\section*{Premises and conventions}

I take a finite group $G$ and two subgroups $H$ and $K$. Neither subgroup has to be normal, and neither has to contain the other. Representations are linear and act on finite-dimensional complex vector spaces. Groups act from the left, so in a product the right-hand factor acts first. I write $1$ for the identity, $|H|$ for the order of $H$, $G/H$ for the set of left cosets $xH$, and $[G:H]$ for their number. My starting object is a representation $\gamma$ of $H$ on a space $V$, with character $\chi$; it may be reducible. Restriction (subduction), written $\mathrm{Res}^G_K$, keeps the space of a representation of $G$ and retains the operators that belong to $K$.

To define induction I choose one element $t_i$ from each left coset, $i=1,\dots,N$ with $N=[G:H]$. Every $x\in G$ then has a unique factorisation $x=t_ih$ with $h\in H$. Let $W$ be the direct sum of $N$ copies of $V$, and let $t_i\otimes v$ denote the vector $v$ in the $i$th copy. I extend the notation to any $x=t_ih$ by setting $x\otimes v=t_i\otimes\gamma(h)v$. Since $\gamma(h'h)=\gamma(h')\gamma(h)$, this gives
\begin{equation}\label{eq:slide}
xh\otimes v=x\otimes\gamma(h)v\qquad(x\in G,\ h\in H).
\end{equation}
For $g\in G$ I define a linear operator by $\rho(g)(t_i\otimes v)=gt_i\otimes v$. Applying \eqref{eq:slide} on both sides extends this rule to every $x\in G$:
\begin{equation}\label{eq:action}
\rho(g)(x\otimes v)=gx\otimes v .
\end{equation}
Hence $\rho(g)\rho(g')=\rho(gg')$ and $\rho(1)$ is the identity. This representation is $\rho=\mathrm{Ind}_H^G\gamma$.

I call $V_{xH}=\{x\otimes v: v\in V\}$ the fibre over the coset $xH$. Because $\gamma(h)$ is invertible, the fibre does not depend on which element of the coset names it, and $v\mapsto x\otimes v$ is a linear bijection from $V$ onto it. The construction and \eqref{eq:action} give
\begin{equation}\label{eq:fibres}
W=\bigoplus_{xH\in G/H}V_{xH},\qquad \rho(g)V_{xH}=V_{gxH}.
\end{equation}
The block of $\rho(g)$ that leads from copy $i$ to copy $j$ is $\gamma(t_j^{-1}gt_i)$ if $t_j^{-1}gt_i\in H$, and zero otherwise. Summing the traces of the diagonal blocks, I obtain
\begin{equation}\label{eq:char}
\mathrm{tr}\,\rho(g)=\sum_{i:\ t_i^{-1}gt_i\in H}\chi(t_i^{-1}gt_i).
\end{equation}

For $s\in G$ I define the conjugate representation $\gamma^s$ of the group $sHs^{-1}$, on the same space $V$, and a subgroup $L_s$ of $K$, by
\begin{equation}\label{eq:conj}
\gamma^s(y)=\gamma(s^{-1}ys)\quad(y\in sHs^{-1}),\qquad L_s=K\cap sHs^{-1}.
\end{equation}
The map $y\mapsto s^{-1}ys$ is a group isomorphism from $sHs^{-1}$ onto $H$, so $\gamma^s$ is a representation. Finally, the $(K,H)$ double coset of $s$ is the set $KsH=\{ksh: k\in K,\ h\in H\}$, and $\Omega$ is a set that contains one element of each double coset.

The statement I want to prove is Mackey's subgroup theorem,
\begin{equation}\label{eq:mackey}
\mathrm{Res}^G_K\,\mathrm{Ind}_H^G\gamma\;\cong\;\bigoplus_{s\in\Omega}\mathrm{Ind}_{L_s}^K\,\mathrm{Res}^{sHs^{-1}}_{L_s}\gamma^s ,
\end{equation}
where $\cong$ means equivalence of representations of $K$.

\section*{Step 1: one orbit for each double coset}

I call $x$ and $y$ related if $y=kxh$ for some $k\in K$ and $h\in H$. The relation is reflexive, with $k=h=1$. It is symmetric, since $x=k^{-1}yh^{-1}$. It is transitive, since $z=k'yh'$ gives $z=(k'k)x(hh')$. Its classes are the double cosets, which therefore partition $G$.

The group $G$ acts on $G/H$ by $xH\mapsto gxH$, and all cosets form a single orbit. Under the subgroup $K$, two cosets $xH$ and $yH$ lie in one orbit when $yH=kxH$ for some $k\in K$. This says that $y=kxh$ for some $h\in H$, which is the relation just defined. The assignment
\begin{equation}\label{eq:orbit}
KsH\;\longmapsto\;O_s=\{ksH: k\in K\}
\end{equation}
is thus a bijection from the double cosets to the $K$-orbits, and $G/H$ is the disjoint union of the $O_s$ with $s\in\Omega$.

\section*{Step 2: the stabiliser and the size of an orbit}

I next find the elements of $K$ that leave the coset $sH$ in place:
\begin{equation}\label{eq:stab}
ksH=sH\iff s^{-1}ks\in H\iff k\in K\cap sHs^{-1}=L_s .
\end{equation}
Applied to $k^{-1}k'$, this shows that $ksH=k'sH$ is equivalent to $kL_s=k'L_s$. The map $kL_s\mapsto ksH$ from $K/L_s$ to $O_s$ is therefore well defined and injective, and it is surjective by the definition of $O_s$.

I choose representatives $k_1,\dots,k_{r_s}$ of the left cosets of $L_s$ in $K$, where $r_s=[K:L_s]$. The cosets $k_asH$ then run through $O_s$, each appearing once. Each of them contains $|H|$ elements of $G$, and their union is $KsH$. Counting gives
\begin{equation}\label{eq:count}
|KsH|=\frac{|K|\,|H|}{|L_s|},\qquad [G:H]=\sum_{s\in\Omega}[K:L_s].
\end{equation}
Multiplying the second relation by $\dim V$ shows that the two sides of \eqref{eq:mackey} have equal dimension.

\section*{Step 3: splitting the induced space}

I collect the fibres that lie over one orbit:
\begin{equation}\label{eq:split}
W_s=\bigoplus_{a=1}^{r_s}V_{k_asH},\qquad W=\bigoplus_{s\in\Omega}W_s .
\end{equation}
The second equality follows from \eqref{eq:fibres}, because by Step 1 each coset belongs to one orbit and to no other. For $k\in K$ the operator $\rho(k)$ sends $V_{k_asH}$ to $V_{kk_asH}$, and $kk_asH$ is again a member of $O_s$. Each $W_s$ is therefore invariant under $K$, and \eqref{eq:split} is a decomposition of $\mathrm{Res}^G_K\rho$ into subrepresentations. It remains to identify the representation on each $W_s$.

\section*{Step 4: the action on a single fibre}

By \eqref{eq:stab}, an element $l\in L_s$ maps the fibre $V_{sH}$ into itself. To find its matrix there I write $ls=s(s^{-1}ls)$, where the bracket lies in $H$, and move the bracket across the product sign with \eqref{eq:slide}:
\begin{equation}\label{eq:fibre}
\rho(l)(s\otimes v)=s(s^{-1}ls)\otimes v=s\otimes\gamma(s^{-1}ls)v=s\otimes\gamma^s(l)v .
\end{equation}
The fibre over $sH$ thus carries $\gamma^s$ restricted to $L_s$. This calculation fixes the order of $s^{-1}$ and $s$ in \eqref{eq:conj} for left cosets and left actions.

\section*{Step 5: the intertwining map}

Let $\sigma_s$ be the representation of $K$ induced from the restriction of $\gamma^s$ to $L_s$, and let $U_s$ be its space. I build it as I built $W$, with $K$, $L_s$ and the $k_a$ in place of $G$, $H$ and the $t_i$, and I write its vectors as $k\otimes_s v$. The rules \eqref{eq:slide} and \eqref{eq:action} become
\begin{equation}\label{eq:rules}
kl\otimes_s v=k\otimes_s\gamma^s(l)v,\qquad \sigma_s(k')(k\otimes_s v)=k'k\otimes_s v
\end{equation}
for $k,k'\in K$ and $l\in L_s$. I define a linear map $\Phi_s:U_s\to W_s$ on the $r_s$ summands of $U_s$ by
\begin{equation}\label{eq:phi}
\Phi_s(k_a\otimes_s v)=k_as\otimes v .
\end{equation}

First I show that the same formula holds with any $k\in K$ in place of $k_a$. I factorise $k=k_al$ with $l\in L_s$ and use \eqref{eq:rules}, \eqref{eq:phi} and \eqref{eq:slide} in turn:
\begin{equation}\label{eq:anyk}
\begin{aligned}
\Phi_s(k\otimes_s v)&=\Phi_s\bigl(k_a\otimes_s\gamma^s(l)v\bigr)=k_as\otimes\gamma(s^{-1}ls)v\\
&=k_as\,s^{-1}ls\otimes v=ks\otimes v .
\end{aligned}
\end{equation}

Second, $\Phi_s$ is bijective. It maps the summand $k_a\otimes_s V$ bijectively onto the fibre $V_{k_asH}$. By Step 2 these fibres are distinct for distinct $a$, and by \eqref{eq:split} their direct sum is $W_s$.

Third, $\Phi_s$ intertwines the two actions of $K$. For $k'\in K$, equations \eqref{eq:rules}, \eqref{eq:anyk} and \eqref{eq:action} give
\begin{equation}\label{eq:inter}
\Phi_s\,\sigma_s(k')(k\otimes_s v)=k'ks\otimes v=\rho(k')(ks\otimes v)=\rho(k')\,\Phi_s(k\otimes_s v).
\end{equation}
The vectors $k\otimes_s v$ span $U_s$, so $\Phi_s\sigma_s(k')=\rho(k')\Phi_s$ on the whole space.

The direct sum $\Phi$ of the maps $\Phi_s$ is then a bijection from $\bigoplus_sU_s$ onto $W$, and
\begin{equation}\label{eq:done}
\Phi^{-1}\rho(k)\,\Phi=\bigoplus_{s\in\Omega}\sigma_s(k)\qquad(k\in K).
\end{equation}
This proves \eqref{eq:mackey}. I used the group axioms, the finiteness of $G$ and the linearity of $\gamma$. The theorem therefore covers half-integer spin as well, provided $G$, $H$ and $K$ are all taken as double groups and $\gamma$ is a linear representation of the double group $H$.

\section*{Step 6: independence of the representatives}

Suppose I replace $s$ by $s'=ksh$. The orbit is unchanged, so $W_{s'}=W_s$, and $\Phi_{s'}^{-1}\Phi_s$ is an equivalence between $\sigma_s$ and $\sigma_{s'}$. Substituting $s'$ in \eqref{eq:conj} shows how the ingredients change:
\begin{equation}
L_{s'}=kL_sk^{-1},\qquad \gamma^{s'}(klk^{-1})=\gamma(h)^{-1}\gamma^s(l)\,\gamma(h)\quad(l\in L_s).
\end{equation}
The stabiliser is conjugated within $K$, and the matrices undergo a change of basis. Up to equivalence, each summand in \eqref{eq:mackey} is determined by its double coset.

\section*{Multiplicities and energy levels}

If $\gamma$ is the trivial one-dimensional representation, so is every $\gamma^s$. Equation \eqref{eq:mackey} then says that the permutation representation on $G/H$ splits into the permutation representations on the sets $K/L_s$, one for each orbit.

For general $\gamma$, let $\tau$ be an irreducible representation of $K$ with character $\psi$. Frobenius reciprocity, valid for complex representations of finite groups, equates the multiplicity of $\tau$ in $\sigma_s$ with the inner product of $\psi$ and the character of $\gamma^s$ over $L_s$. The multiplicity of $\tau$ in $W$ is therefore
\begin{equation}\label{eq:mult}
c_\tau=\sum_{s\in\Omega}\frac{1}{|L_s|}\sum_{l\in L_s}\psi(l)^*\,\chi(s^{-1}ls).
\end{equation}

Now I take $\gamma$ unitary, give each fibre the inner product of $V$, and make different fibres orthogonal. Let $\mathcal M$ be a Hermitian operator on $W$ that maps every fibre into itself and commutes with $\rho(k)$ for all $k\in K$. Let $s\otimes F$, with $F\subset V$, be its eigenspace in $V_{sH}$ for an eigenvalue $\nu$. Since $\rho(l)$ commutes with $\mathcal M$, equation \eqref{eq:fibre} shows that $F$ is invariant under $\gamma^s(l)$ for $l\in L_s$; I call this representation of $L_s$ on $F$ $\lambda$. The operator $\rho(k_a)$ maps $s\otimes F$ bijectively onto the eigenspace for $\nu$ in $V_{k_asH}$, so all fibres of one orbit have the same spectrum. The eigenspace in $W_s$ is the direct sum of the $k_as\otimes F$. By Step 5, with $F$ in place of $V$, it carries
\begin{equation}\label{eq:level}
\mathrm{Ind}_{L_s}^K\lambda,\qquad\text{of dimension }[K:L_s]\,\dim F .
\end{equation}
Adding a real constant to $\mathcal M$ on one $W_s$ preserves all the properties I assumed. These properties therefore enforce no coincidence between the levels of different orbits.

\section*{Illustration: four NV orientations in a magnetic field along [110]}

\subsection*{The model}

I model the nitrogen-vacancy (NV) centre in diamond by a vacancy at the origin and a nitrogen atom on one of the four tetrahedral neighbour sites. In cubic axes their directions are
\begin{equation}
\mathbf n_1=\frac{(1,1,1)}{\sqrt3},\quad \mathbf n_2=\frac{(-1,-1,1)}{\sqrt3},\quad \mathbf n_3=\frac{(1,-1,-1)}{\sqrt3},\quad \mathbf n_4=\frac{(-1,1,-1)}{\sqrt3}.
\end{equation}
The group $G=T_d$ consists of the 24 matrices that permute the coordinates and change an even number of signs. The stabiliser of $\mathbf n_1$ is $H=C_{3v}$, the six permutations without sign changes. I choose $t_1=1$, $t_2=\mathrm{diag}(-1,-1,1)$, $t_3=\mathrm{diag}(1,-1,-1)$ and $t_4=\mathrm{diag}(-1,1,-1)$. Then $\mathbf n_i=t_i\mathbf n_1$, and the coset $t_iH$ stands for orientation $i$.

I assume that the states of orientation 1 are an orbital singlet, transforming with the factor $\det h$, times a spin 1. For the spin I use the Cartesian basis, in which $V=\mathbb C^3$ and $(\mathbf b\cdot\mathbf S)v=\mathrm i\,\mathbf b\times v$ for any vector $\mathbf b$. An orthogonal matrix $R$ acts on the spin, and on a magnetic field, through the axial-vector matrix $\tilde R=(\det R)R$. The two determinants cancel in the product of orbital and spin factors, so $\gamma(h)=h$. The space $W$ of all four orientations has dimension 12.

For orientation 1 in a field $\mathbf B$ I assume the Hamiltonian $2\pi\hbar M$, with
\begin{equation}\label{eq:ham}
M(\mathbf b)=D\,(\mathbf n_1\cdot\mathbf S)^2+\mathbf b\cdot\mathbf S,\qquad \mathbf b=\frac{g_S\mu_B\mathbf B}{2\pi\hbar}.
\end{equation}
Here $D$ is the zero-field splitting as a frequency, $g_S$ an isotropic $g$ factor and $\mu_B$ the Bohr magneton; I take $0<b<D$, where $b=|\mathbf b|$. The transformation law of the cross product gives $R(\mathbf b\cdot\mathbf S)R^{-1}=(\tilde R\mathbf b)\cdot\mathbf S$. Since $\tilde h\mathbf n_1=\pm\mathbf n_1$, it follows that $\gamma(h)M(\mathbf b)\gamma(h)^{-1}=M(\tilde h\mathbf b)$.

I assume no coupling between orientations and let each one see the field in its own frame:
\begin{equation}\label{eq:cov}
\mathcal M(\mathbf b)(x\otimes v)=x\otimes M(\tilde x^{-1}\mathbf b)v,\qquad \rho(g)\,\mathcal M(\mathbf b)\,\rho(g)^{-1}=\mathcal M(\tilde g\mathbf b).
\end{equation}
The transformation law of $M$ makes the first formula consistent with \eqref{eq:slide}, and the second follows from the first and \eqref{eq:action}.

\subsection*{The subgroup and its double cosets}

Let $\mathbf b=b\,(1,1,0)/\sqrt2$. An element of $G$ that preserves the line [110] must keep or exchange the first two coordinates and give them equal signs, so it leaves the third unchanged. These elements form the group $K'=\{1,t_2,p,m\}$, of type $C_{2v}$, with
\begin{equation}
p=\begin{pmatrix}0&1&0\\1&0&0\\0&0&1\end{pmatrix},\qquad m=t_2p=\begin{pmatrix}0&-1&0\\-1&0&0\\0&0&1\end{pmatrix}.
\end{equation}
Both $\tilde t_2$ and $\tilde p$ reverse $\mathbf b$, whereas $\tilde m\mathbf b=\mathbf b$. The stabiliser of the field is thus $K=\{1,m\}$, and by \eqref{eq:cov} it commutes with $\mathcal M(\mathbf b)$. I label its irreducible representations $A'$ and $A''$, for $m$ represented by $+1$ and $-1$.

The mirror $m$ exchanges $\mathbf n_1$ and $\mathbf n_2$ and fixes $\mathbf n_3$ and $\mathbf n_4$. There are three orbits, hence three double cosets, with $\Omega=\{t_1,t_3,t_4\}$. Their stabilisers are $\{1\}$, $K$ and $K$, and \eqref{eq:count} gives them 12, 6 and 6 elements, which add up to $|G|$.

For $s=t_1$ I induce three copies of the trivial representation of $\{1\}$, and each gives $A'\oplus A''$. For the other two representatives, matrix multiplication gives $t_3^{-1}mt_3=t_4^{-1}mt_4=p$. Thus $\gamma^s(m)=p$, with eigenvalues $1,1,-1$, and induction from $K$ to itself changes nothing. The theorem yields
\begin{equation}\label{eq:nv}
\mathrm{Res}^G_K\rho\cong(3A'\oplus 3A'')\oplus(2A'\oplus A'')\oplus(2A'\oplus A'')=7A'\oplus 5A''.
\end{equation}
As a check, \eqref{eq:char} gives $\mathrm{tr}\,\rho(m)=2\,\mathrm{tr}\,p=2$, so the multiplicities are $(12\pm2)/2$, in agreement with \eqref{eq:nv}.

\subsection*{The levels}

The local fields $\mathbf b_i=t_i^{-1}\mathbf b$ are $\mathbf b_1=-\mathbf b_2=b\,(1,1,0)/\sqrt2$ and $\mathbf b_3=-\mathbf b_4=b\,(1,-1,0)/\sqrt2$. Let $\theta$ be the angle between a local field and $\mathbf n_1$. In a right-handed frame with its third axis along $\mathbf n_1$ and the field in the plane of the first and third axes,
\begin{equation}
M=\begin{pmatrix}D&-\mathrm ib\cos\theta&0\\ \mathrm ib\cos\theta&D&-\mathrm ib\sin\theta\\0&\mathrm ib\sin\theta&0\end{pmatrix}.
\end{equation}
Expanding the determinant along the first row, I find
\begin{equation}\label{eq:cubic}
\det(\nu-M)=\nu(\nu-D)^2-b^2\nu+Db^2\sin^2\theta .
\end{equation}

For orientations 1 and 2, $\sin^2\theta=1/3$. At $\nu=-D,0,D,2D$ the cubic has the signs $-,+,-,+$, so it has three simple roots $\nu_{\rm I}<\nu_{\rm II}<\nu_{\rm III}$, one in each interval. By \eqref{eq:level}, each is twofold in $W_{t_1}$ and carries $A'\oplus A''$.

For orientations 3 and 4, $\sin^2\theta=1$, and the cubic factorises as $(\nu-D)(\nu^2-D\nu-b^2)$. Its roots are
\begin{equation}\label{eq:perp}
\nu_0=D,\qquad \nu_\pm=\tfrac12\Bigl(D\pm\sqrt{D^2+4b^2}\Bigr).
\end{equation}
The odd eigenvector of $p$ is $u=(1,-1,0)/\sqrt2$. It lies along the local field and is perpendicular to $\mathbf n_1$, so $Mu=Du$. Hence $\nu_0$ has the label $A''$, and $\nu_\pm$ have the label $A'$.

Orientations 3 and 4 belong to different $K$-orbits, and their equal spectra follow from time reversal, which is complex conjugation in my basis. Equation \eqref{eq:ham} gives $M(-\mathbf b)=M(\mathbf b)^*$, which has the same real eigenvalues as $M(\mathbf b)$. Together with \eqref{eq:cov}, this makes the spectrum constant on each orbit of the larger group $K'$. Those orbits are $\{1,2\}$ and $\{3,4\}$, corresponding to two $(K',H)$ double cosets.

The labels give selection rules for a weak oscillating magnetic field, coupled as in \eqref{eq:ham}. The matrix $\tilde m$ keeps the component along [110] and reverses the perpendicular components. A parallel drive therefore commutes with $\rho(m)$, and a perpendicular drive anticommutes with it. To first order in the drive, $\nu_-\to\nu_0$ is forbidden for parallel polarisation and $\nu_-\to\nu_+$ for perpendicular polarisation.

\subsection*{Numbers}

I take the assumed model parameters $D=2.9$~GHz and $g_S=2$, and a field $B=30$~mT, so that $b=0.840$~GHz. Equations \eqref{eq:cubic} and \eqref{eq:perp} give the following levels of the model.

\begin{center}
\begin{tabular}{llrl}
$K$-orbit & level & $\nu$ (GHz) & representation\\
\hline
$\{1,2\}$ & $\nu_{\rm I}$ & $-0.083$ & $A'\oplus A''$\\
$\{1,2\}$ & $\nu_{\rm II}$ & $2.264$ & $A'\oplus A''$\\
$\{1,2\}$ & $\nu_{\rm III}$ & $3.619$ & $A'\oplus A''$\\
$\{3\}$ and $\{4\}$, each & $\nu_-$ & $-0.226$ & $A'$\\
$\{3\}$ and $\{4\}$, each & $\nu_0$ & $2.900$ & $A''$\\
$\{3\}$ and $\{4\}$, each & $\nu_+$ & $3.126$ & $A'$\\
\end{tabular}
\end{center}

The table contains seven even and five odd states, as \eqref{eq:nv} requires. Measured from the lowest level of each orientation, the transition frequencies are $2.347$ and $3.702$~GHz for orientations 1 and 2, which share one double coset. For orientations 3 and 4, each with a double coset of its own, they are $3.126$~GHz, forbidden for a drive along [110], and $3.351$~GHz, forbidden for a drive perpendicular to [110].

The field strength $B$ along [110] is varied in the figure, which shows these four transition frequencies at fixed $D=2.9$~GHz and $g_S=2$, with the orientations in brackets. All four tend to $D$ as the field vanishes; in a weak field the two lines of orientations 1 and 2 split linearly, whereas those of orientations 3 and 4, whose axes are perpendicular to the field, rise quadratically. Each curve belongs to two orientations at every field, because of the mirror $m$ for 1 and 2 and because of time reversal for 3 and 4.

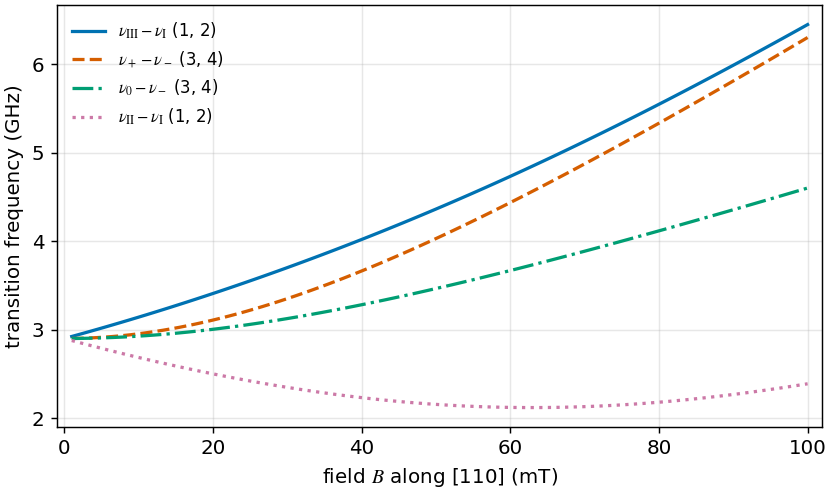

